\section*{Temperature and pressure dependence of activity coefficients}

\subsection*{Conventions and result}

The system is a single homogeneous phase with amounts $n_j$, total amount $n=\sum_j n_j$ and mole fractions $x_j=n_j/n$. Its Gibbs energy $G(T,P,n_1,n_2,\dots)$ is twice continuously differentiable. The chemical potential is $\mu_i=(\partial G/\partial n_i)_{T,P,n_{j\neq i}}$, and the activity coefficient $\gamma_i$ is defined by
\begin{equation}
\mu_i=\mu_i^{\mathrm{ref}}(T,P)+RT\ln(\gamma_i x_i). \label{def}
\end{equation}
The reference potential is taken at the temperature and pressure of the solution and does not depend on its composition. The reference quantities follow from it:
\begin{equation}
S_i^{\mathrm{ref}}=-\frac{\partial\mu_i^{\mathrm{ref}}}{\partial T},\qquad
V_i^{\mathrm{ref}}=\frac{\partial\mu_i^{\mathrm{ref}}}{\partial P},\qquad
H_i^{\mathrm{ref}}=\mu_i^{\mathrm{ref}}+TS_i^{\mathrm{ref}}. \label{refs}
\end{equation}
If the reference state is pure $i$, these are its molar entropy, volume and enthalpy. Symbols $S_i$, $V_i$, $H_i$ without a superscript are partial molar quantities in the solution.

At fixed composition,
\begin{equation}
\left(\frac{\partial\ln\gamma_i}{\partial(1/T)}\right)_{P,x}=\frac{H_i-H_i^{\mathrm{ref}}}{R},\qquad
\left(\frac{\partial\ln\gamma_i}{\partial P}\right)_{T,x}=\frac{V_i-V_i^{\mathrm{ref}}}{RT}. \label{main}
\end{equation}
If the partial excess enthalpy $H_i^{\mathrm{ex}}\neq0$ and the partial excess entropy $S_i^{\mathrm{ex}}\neq0$ are constant over a temperature interval, then in that interval
\begin{equation}
\ln\gamma_i=\frac{H_i^{\mathrm{ex}}}{R}\left(\frac1T-\frac1\tau\right),\qquad
\tau=\frac{H_i^{\mathrm{ex}}}{S_i^{\mathrm{ex}}}. \label{tau}
\end{equation}
The problems below prove these statements in turn and apply them to zinc in liquid Cu--Zn.

\subsection*{Problem 1: Partial excess quantities}

Let $G_i^{\mathrm{ex}}=RT\ln\gamma_i$, and define $S_i^{\mathrm{ex}}=-(\partial G_i^{\mathrm{ex}}/\partial T)_{P,x}$, $V_i^{\mathrm{ex}}=(\partial G_i^{\mathrm{ex}}/\partial P)_{T,x}$ and $H_i^{\mathrm{ex}}=G_i^{\mathrm{ex}}+TS_i^{\mathrm{ex}}$. Show that
\begin{equation}
H_i^{\mathrm{ex}}=H_i-H_i^{\mathrm{ref}},\quad
V_i^{\mathrm{ex}}=V_i-V_i^{\mathrm{ref}},\quad
S_i^{\mathrm{ex}}=S_i-S_i^{\mathrm{ref}}+R\ln x_i. \label{excess}
\end{equation}

\textbf{Solution.} Since $S=-\partial G/\partial T$ and $V=\partial G/\partial P$, exchanging the order of differentiation gives
\begin{equation}
\left(\frac{\partial\mu_i}{\partial T}\right)_{P,x}=-S_i,\qquad
\left(\frac{\partial\mu_i}{\partial P}\right)_{T,x}=V_i. \label{maxwell}
\end{equation}
Differentiating $H=G+TS$ with respect to $n_i$ gives $H_i=\mu_i+TS_i$. By \eqref{def},
\begin{equation}
G_i^{\mathrm{ex}}=\mu_i-\mu_i^{\mathrm{ref}}-RT\ln x_i. \label{gex}
\end{equation}
Its temperature derivative with reversed sign is the entropy relation in \eqref{excess}, and its pressure derivative is the volume relation. For the enthalpy,
\begin{equation}
G_i^{\mathrm{ex}}+TS_i^{\mathrm{ex}}
=(\mu_i+TS_i)-(\mu_i^{\mathrm{ref}}+TS_i^{\mathrm{ref}})-RT\ln x_i+RT\ln x_i .
\end{equation}
The logarithms cancel, leaving $H_i-H_i^{\mathrm{ref}}$. The ideal mixing term thus enters the entropy but neither the enthalpy nor the volume.

\subsection*{Problem 2: The temperature derivative}

Prove the first relation in \eqref{main}.

\textbf{Solution.} Divide \eqref{gex} by $RT$:
\begin{equation}
\ln\gamma_i=\frac{\mu_i}{RT}-\frac{\mu_i^{\mathrm{ref}}}{RT}-\ln x_i. \label{lng}
\end{equation}
The last term is constant at fixed composition. For the first,
\begin{equation}
\left(\frac{\partial(\mu_i/T)}{\partial T}\right)_{P,x}
=-\frac{S_i}{T}-\frac{\mu_i}{T^2}=-\frac{H_i}{T^2},
\end{equation}
and the same steps with \eqref{refs} give $-H_i^{\mathrm{ref}}/T^2$ for the reference. Hence
\begin{equation}
\left(\frac{\partial\ln\gamma_i}{\partial T}\right)_{P,x}=-\frac{H_i-H_i^{\mathrm{ref}}}{RT^2}. \label{dT}
\end{equation}
Because $d(1/T)=-dT/T^2$, this is the stated relation. A negative $H_i-H_i^{\mathrm{ref}}$ makes $\gamma_i$ rise with temperature. The activity $a_i=\gamma_ix_i$ has the same logarithmic derivative, since $x_i$ is fixed.

\subsection*{Problem 3: The pressure derivative}

Prove the second relation in \eqref{main}, and find its form when the reference state is held at a fixed pressure $P^\circ$.

\textbf{Solution.} At fixed $T$ and composition, differentiate \eqref{lng} with respect to $P$ and insert \eqref{refs} and \eqref{maxwell}. The result is $(V_i-V_i^{\mathrm{ref}})/(RT)$.

If instead the reference potential is $\mu_i^{\mathrm{ref}}(T,P^\circ)$, its derivative with respect to $P$ vanishes. The coefficient defined with that potential then obeys $(\partial\ln\gamma_i/\partial P)_{T,x}=V_i/(RT)$. The difference of volumes therefore belongs to the convention in which the reference follows the pressure of the solution, which is kept below.

\subsection*{Problem 4: Constant partial excess enthalpy}

At fixed pressure and composition, let $H_i^{\mathrm{ex}}$ be constant over a temperature interval. Show that $S_i^{\mathrm{ex}}$ is constant there too, derive \eqref{tau}, and discuss the sign of $\tau$.

\textbf{Solution.} Differentiate $H_i^{\mathrm{ex}}=G_i^{\mathrm{ex}}+TS_i^{\mathrm{ex}}$ and use $\partial G_i^{\mathrm{ex}}/\partial T=-S_i^{\mathrm{ex}}$:
\begin{equation}
\left(\frac{\partial H_i^{\mathrm{ex}}}{\partial T}\right)_{P,x}
=T\left(\frac{\partial S_i^{\mathrm{ex}}}{\partial T}\right)_{P,x}.
\end{equation}
The left side is zero and $T>0$, so $S_i^{\mathrm{ex}}$ is constant. Then
\begin{equation}
\ln\gamma_i=\frac{H_i^{\mathrm{ex}}-TS_i^{\mathrm{ex}}}{RT}
=\frac{H_i^{\mathrm{ex}}}{R}\left(\frac1T-\frac{S_i^{\mathrm{ex}}}{H_i^{\mathrm{ex}}}\right),
\end{equation}
which is \eqref{tau} for nonzero $H_i^{\mathrm{ex}}$ and $S_i^{\mathrm{ex}}$. Between two temperatures of the interval the entropy drops out:
\begin{equation}
\ln\frac{\gamma_i(T_2)}{\gamma_i(T_1)}
=\frac{H_i^{\mathrm{ex}}}{R}\left(\frac1{T_2}-\frac1{T_1}\right). \label{two}
\end{equation}

If $H_i^{\mathrm{ex}}$ and $S_i^{\mathrm{ex}}$ have the same sign, $\tau$ is positive and \eqref{tau} gives $\gamma_i=1$ at $T=\tau$, provided that $\tau$ lies in the interval. If their signs differ, $\tau$ is negative and $\ln\gamma_i$ has the sign of $H_i^{\mathrm{ex}}$ throughout. If $H_i^{\mathrm{ex}}=0$, the first form gives $\ln\gamma_i=-S_i^{\mathrm{ex}}/R$, independent of temperature.

\subsection*{Problem 5: Temperature and pressure together}

Let $H_i^{\mathrm{ex}}=H_0\neq0$ and $S_i^{\mathrm{ex}}=S_0$ be constant at pressure $P_0$, and let $V_i^{\mathrm{ex}}$ be independent of $T$ and $P$ in the range considered. Show that a change of pressure from $P_0$ to $P$ leaves $\gamma_i$ unchanged if the temperature changes from $T$ to
\begin{equation}
T'=T\left[1+\frac{V_i^{\mathrm{ex}}(P-P_0)}{H_0}\right], \label{comp}
\end{equation}
provided that $T'$ is positive and lies in the range.

\textbf{Solution.} Integrating the pressure derivative at fixed temperature gives
\begin{equation}
\ln\gamma_i(T,P)=\frac{H_0+V_i^{\mathrm{ex}}(P-P_0)}{RT}-\frac{S_0}{R}. \label{TP}
\end{equation}
The condition $\ln\gamma_i(T',P)=\ln\gamma_i(T,P_0)$ removes $S_0$ and leaves $[H_0+V_i^{\mathrm{ex}}(P-P_0)]/T'=H_0/T$. Solving for $T'$ gives \eqref{comp}.

\subsection*{Problem 6: A model for the binary melt}

Take pure liquid Cu and pure liquid Zn at the $T$ and $P$ of the melt as reference states. Let the total Gibbs energy be that of the pure liquids, plus $RT\sum_jn_j\ln x_j$, plus
\begin{equation}
G^{\mathrm{E}}=\frac{n_{\mathrm{Cu}}n_{\mathrm{Zn}}}{n}\,w,\qquad
w=h-sT+v(P-P_0), \label{model}
\end{equation}
with constants $h$, $s$, $v$. Find the partial excess quantities of Zn. Then find its activity coefficient $f_{\mathrm{Zn}}$ for the reference of infinite dilution, normalised so that $f_{\mathrm{Zn}}\to1$ as $x_{\mathrm{Zn}}\to0$.

\textbf{Solution.} Differentiating the ideal term with respect to $n_{\mathrm{Zn}}$ gives $RT\ln x_{\mathrm{Zn}}$, because $\sum_jn_j\,d\ln x_j=n\sum_jdx_j=0$. Therefore
\begin{equation}
RT\ln\gamma_{\mathrm{Zn}}=\frac{\partial G^{\mathrm{E}}}{\partial n_{\mathrm{Zn}}}
=w\,\frac{n_{\mathrm{Cu}}(n-n_{\mathrm{Zn}})}{n^2}=w\,x_{\mathrm{Cu}}^2. \label{gz}
\end{equation}
At $P_0$ the definitions of Problem 1 give $H_{\mathrm{Zn}}^{\mathrm{ex}}=hx_{\mathrm{Cu}}^2$, $S_{\mathrm{Zn}}^{\mathrm{ex}}=sx_{\mathrm{Cu}}^2$ and $V_{\mathrm{Zn}}^{\mathrm{ex}}=vx_{\mathrm{Cu}}^2$. Hence $\tau=h/s$ at every composition with $x_{\mathrm{Cu}}>0$.

By symmetry $RT\ln\gamma_{\mathrm{Cu}}=w\,x_{\mathrm{Zn}}^2$. The two coefficients satisfy the Gibbs--Duhem relation $x_{\mathrm{Zn}}\,d\ln\gamma_{\mathrm{Zn}}+x_{\mathrm{Cu}}\,d\ln\gamma_{\mathrm{Cu}}=0$ at fixed $T$ and $P$, since the two terms are $\mp2x_{\mathrm{Cu}}x_{\mathrm{Zn}}w\,dx_{\mathrm{Zn}}/(RT)$.

As $x_{\mathrm{Zn}}\to0$, \eqref{gz} tends to $w$. Moving this limit into the reference potential gives
\begin{equation}
RT\ln f_{\mathrm{Zn}}=(x_{\mathrm{Cu}}^2-1)\,w. \label{henry}
\end{equation}
At $P_0$ the enthalpy difference in \eqref{main} is now $h(x_{\mathrm{Cu}}^2-1)$. For $0<x_{\mathrm{Cu}}<1$ its sign is opposite to that of $hx_{\mathrm{Cu}}^2$, so the two coefficients change in opposite directions with temperature.

\subsection*{Problem 7: Zinc in liquid Cu--Zn}

A melt of the wiring metal copper with zinc has $x_{\mathrm{Zn}}=0.45$ and is held at $P_0=1$ MPa. It is modelled by \eqref{model} with the assumed parameters $h=-30$ kJ/mol, $s=-10$ J/(mol K) and $v=-1$ cm$^3$/mol. The melt and both reference states are assumed to be liquid throughout. Find $\gamma_{\mathrm{Zn}}$, $a_{\mathrm{Zn}}$ and $f_{\mathrm{Zn}}$ from 1200 K to 1400 K, and the effect of raising the pressure to 101 MPa at 1300 K.

\textbf{Solution.} With $x_{\mathrm{Cu}}=0.550$, Problem 6 gives $H_{\mathrm{Zn}}^{\mathrm{ex}}=-9.07$ kJ/mol, $S_{\mathrm{Zn}}^{\mathrm{ex}}=-3.02$ J/(mol K) and $\tau=3000$ K. Equations \eqref{tau} and \eqref{henry} then yield, with $a_{\mathrm{Zn}}=\gamma_{\mathrm{Zn}}x_{\mathrm{Zn}}$ for the pure-liquid reference:

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $\ln\gamma_{\mathrm{Zn}}$ & $\gamma_{\mathrm{Zn}}$ & $a_{\mathrm{Zn}}$ & $f_{\mathrm{Zn}}$\\
\hline
1200 & $-0.546$ & 0.579 & 0.261 & 3.52\\
1300 & $-0.476$ & 0.621 & 0.280 & 3.00\\
1400 & $-0.416$ & 0.660 & 0.297 & 2.61
\end{tabular}
\end{center}

The interval lies below $\tau$ and $H_{\mathrm{Zn}}^{\mathrm{ex}}$ is negative, so $\gamma_{\mathrm{Zn}}<1$ at all three temperatures. Heating raises $\gamma_{\mathrm{Zn}}$ towards one from below, while $f_{\mathrm{Zn}}$ falls towards one from above. Both describe the same chemical potential, measured from different references. The constants are assumed for this interval alone, so $\tau$ serves as a parameter and makes no claim about a melt at that temperature.

The logarithm of the activity coefficient of zinc is plotted against $x_{\mathrm{Zn}}$ for both references at 1200 K and 1400 K, with $P_0=1$ MPa, $h=-30$ kJ/mol and $s=-10$ J/(mol K) held fixed. Heating moves $\ln\gamma_{\mathrm{Zn}}$ up and $\ln f_{\mathrm{Zn}}$ down, both towards zero. The effect of temperature vanishes where each coefficient equals one by its convention: at pure zinc for $\gamma_{\mathrm{Zn}}$ and at infinite dilution for $f_{\mathrm{Zn}}$.

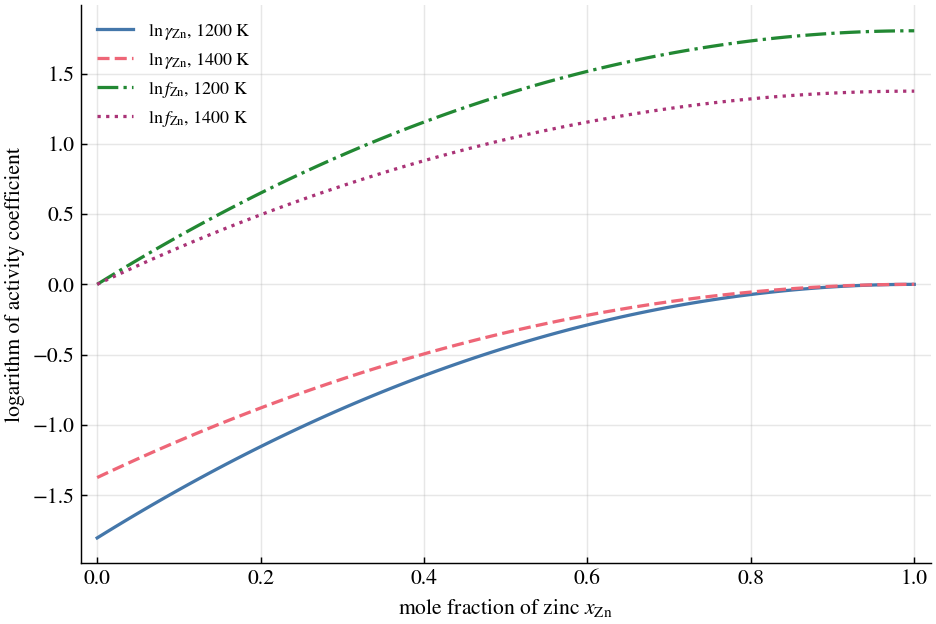

For the pressure step, $V_{\mathrm{Zn}}^{\mathrm{ex}}=-0.302$ cm$^3$/mol. By \eqref{TP}, $\gamma_{\mathrm{Zn}}$ at 1300 K changes by the factor $\exp[V_{\mathrm{Zn}}^{\mathrm{ex}}(P-P_0)/(RT)]$, that is, by $-0.279$ per cent. By \eqref{comp}, heating the melt by 4.33 K at the higher pressure restores the original value. The factor $x_{\mathrm{Cu}}^2$ cancels in $V_{\mathrm{Zn}}^{\mathrm{ex}}/H_{\mathrm{Zn}}^{\mathrm{ex}}=v/h$, so in this model the compensating temperature rise is the same at every composition with $x_{\mathrm{Cu}}>0$.